# Three cells, three jobs

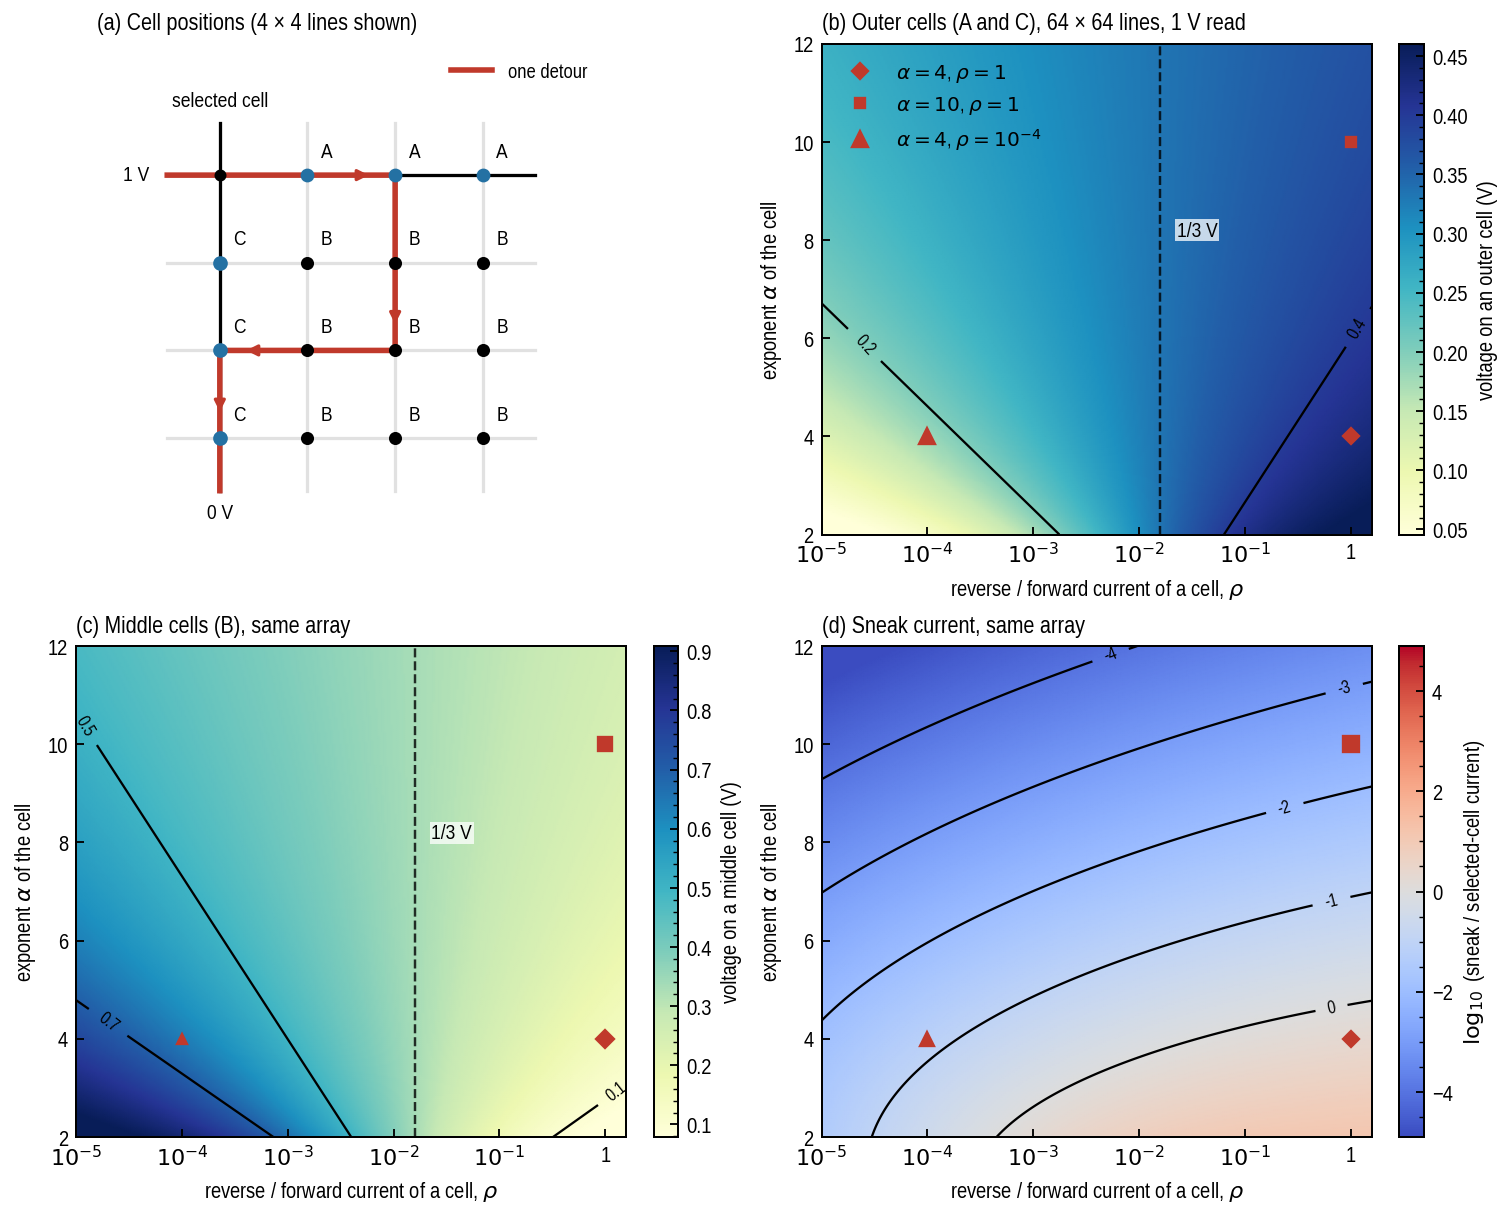

A crossbar memory is read with its unselected lines floating. In this idealized model, with perfect wires and identical cells in steady state, a cell's current grows as voltage to the power $\alpha$. Its reverse current is $\rho$ times the forward current at equal voltage. Detours cross the outer cells (A and C) forwards and the middle cells (B) backwards.

Three cell designs are marked by a diamond, a square and a triangle. Which design gives the lowest value of each quantity?

| Option | Sneak current relative to selected-cell current | Voltage on outer cells | Voltage on middle cells |
|---|---|---|---|
| **1** | triangle | triangle | diamond |
| **2** | square | triangle | diamond |
| **3** | square | triangle | square |
| **4** | square | diamond | triangle |

## Answer: option 2

Each design wins once. The colours in (b) and (c) settle the voltages, and the contours in (d) settle the current.

**Option 1 fails on the current.** It assumes that the lowest outer voltage brings the lowest sneak current. All of that current enters through 63 A cells, so relative to the selected cell at 1 V it is $63\,(V_A/1\ \text{V})^{\alpha}$. Panel (b) gives $V_A\approx0.18$ V for the triangle and 0.38 V for the square:

$$63\times0.18^4\approx0.07,\qquad 63\times0.38^{10}\approx0.004.$$

The square's outer cells take about twice the voltage, yet the higher exponent leaves far less current.

**Option 3 fails on the middle cells.** Little current need not mean little voltage. Each middle cell carries $1/63$ of an outer cell's current. When $\rho=1$, its voltage is therefore $63^{-1/\alpha}$ times the outer voltage: a factor of 0.66 for the square but only 0.35 for the diamond. A steep cell cuts its current 63-fold with a modest drop in voltage. The gentler diamond needs a larger drop, which spares its middle cells even though its sneak current is the largest of the three.

**Option 4 gets both voltages wrong.** It treats reverse blocking as protection for the middle cells. To pass its share of the current backwards, a blocking cell needs more voltage. From diamond to triangle, $\rho$ falls by $10^4$ at $\alpha=4$, so the ratio of middle to outer voltage rises by $(10^4)^{1/4}=10$. Follow that move in (c), then in (b): the load shifts from the outer cells to the middle ones.

The choice thus depends on what must be protected. If one voltage limit applies to every unselected cell, take the larger of each marker's values in (b) and (c). The square then wins again.